**Massless fermions with antiparticles: polynomial thermodynamics**

**Statement.** Take an ideal Fermi gas with bands ε = ±ħvq, of speed v and unbounded wave number q. Holes in the lower band are antiparticles with chemical potential −μ. The net density n counts particles minus holes; pressure P and energy density u are measured from the state μ = T = 0. Write θ = kT. For one three-dimensional Dirac species (two states per wave vector in each band),

(ħv)³P = μ⁴/(12π²) + μ²θ²/6 + 7π²θ⁴/180, u = 3P, (1)

(ħv)³n = μ³/(3π²) + μθ²/3. (2)

At fixed n > 0, with E_F the value of μ at T = 0,

μ³ + π²θ²μ = E_F³. (3)

In two dimensions the net density is not a polynomial.

**A wrong attempt.** Model graphene as a sheet with an assumed four states per wave vector in each band, so that the density of states is D(ε) = 2|ε|/[π(ħv)²]. For μ > 0 the Sommerfeld series of its net density n_s is

∫₀^μ D dε + (π²/6)θ²D′(μ) + …,

and all further terms vanish. Assume that, as in (2), this polynomial is the whole answer:

π(ħv)²n_s = μ² + π²θ²/3. (W, wrong)

Fixed n_s then gives the wrong result μ_W = √(E_F² − π²θ²/3).

**Symptom.** As μ → 0, particles and holes balance, so n_s must vanish; (W) stays positive. Accordingly μ_W reaches zero at T* = √3 E_F/(πk) and is imaginary above it.

**Faulty line.** It is (W). With the Fermi function f and N(ε) = ∫₀^ε D dε′, integration by parts gives the net density as ∫N(−∂f/∂ε)dε over all real ε. In three dimensions N ∝ ε³ is a single polynomial. In two, N ∝ ε|ε|, which the series replaces by ε², reversing the sign of the holes' contribution.

**Mended derivation.** Put η = μ/θ and

Fⱼ(η) = (1/j!)∫₀^∞ xʲ dx/[exp(x − η) + 1].

Then Fⱼ′ = Fⱼ₋₁ and F₀ = ln(1 + exp η), so F₀(η) − F₀(−η) = η. Integrate three times, using F₁(0) = π²/12 and F₃(0) = 7π⁴/720:

F₁(η) + F₁(−η) = η²/2 + π²/6,

F₂(η) − F₂(−η) = η³/6 + π²η/6,

F₃(η) + F₃(−η) = η⁴/24 + π²η²/12 + 7π⁴/360.

In three dimensions D = ε²/[π²(ħv)³]. Integrating the occupations, and for P the grand potential by parts, gives

(ħv)³n = (2θ³/π²)[F₂(η) − F₂(−η)],

(ħv)³P = (ħv)³u/3 = (2θ⁴/π²)[F₃(η) + F₃(−η)].

These are (2) and (1); equating (2) to its value at T = 0 gives (3).

The sheet requires the difference of the F₁, whereas the polynomial is their sum:

π(ħv)²n_s = 2θ²[F₁(η) − F₁(−η)] = μ² + π²θ²/3 − 4θ²F₁(−η). (4)

This is odd in μ and increases without bound, so a positive n_s has a positive μ at every temperature. Formula (W) counts particles plus holes and exceeds n_s by twice the hole density.

**Size of the error.** Take a model Dirac semimetal and the model sheet, both with assumed v = 10⁶ m/s and E_F = 50 meV, at T = 300 K.

The bulk has n = 1.48 × 10¹⁶ cm⁻³ per species. The slip does not touch it, and (3) gives μ = 18.1 meV.

The sheet has n_s = 1.84 × 10¹¹ cm⁻². Equation (4) gives μ = 32.0 meV, while μ_W = 17.4 meV is 46% too low. At the correct μ, (W) overstates n_s by 29%. At T* = 320 K, where μ_W vanishes, (4) gives μ = 30.5 meV.

Temperature is varied in the plot, which shows μ for the sheet and the bulk at fixed net density, with E_F = 50 meV. At low T, where holes are scarce, μ_W follows the sheet's result (4), but it then falls to zero at T* = 320 K and has no real part beyond. The correct μ, from (4) for the sheet and (3) for the bulk, decreases smoothly through T* and stays positive.

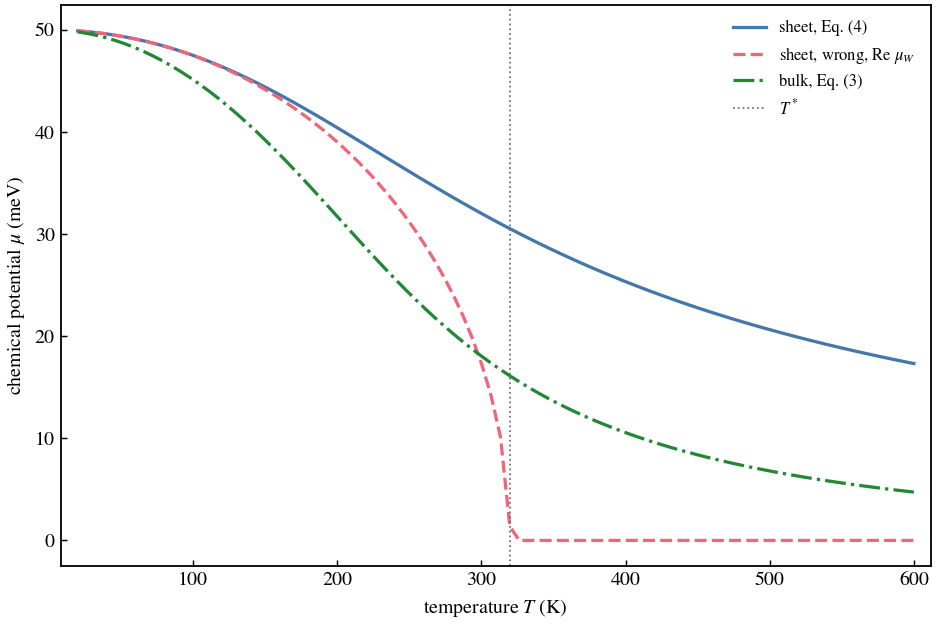

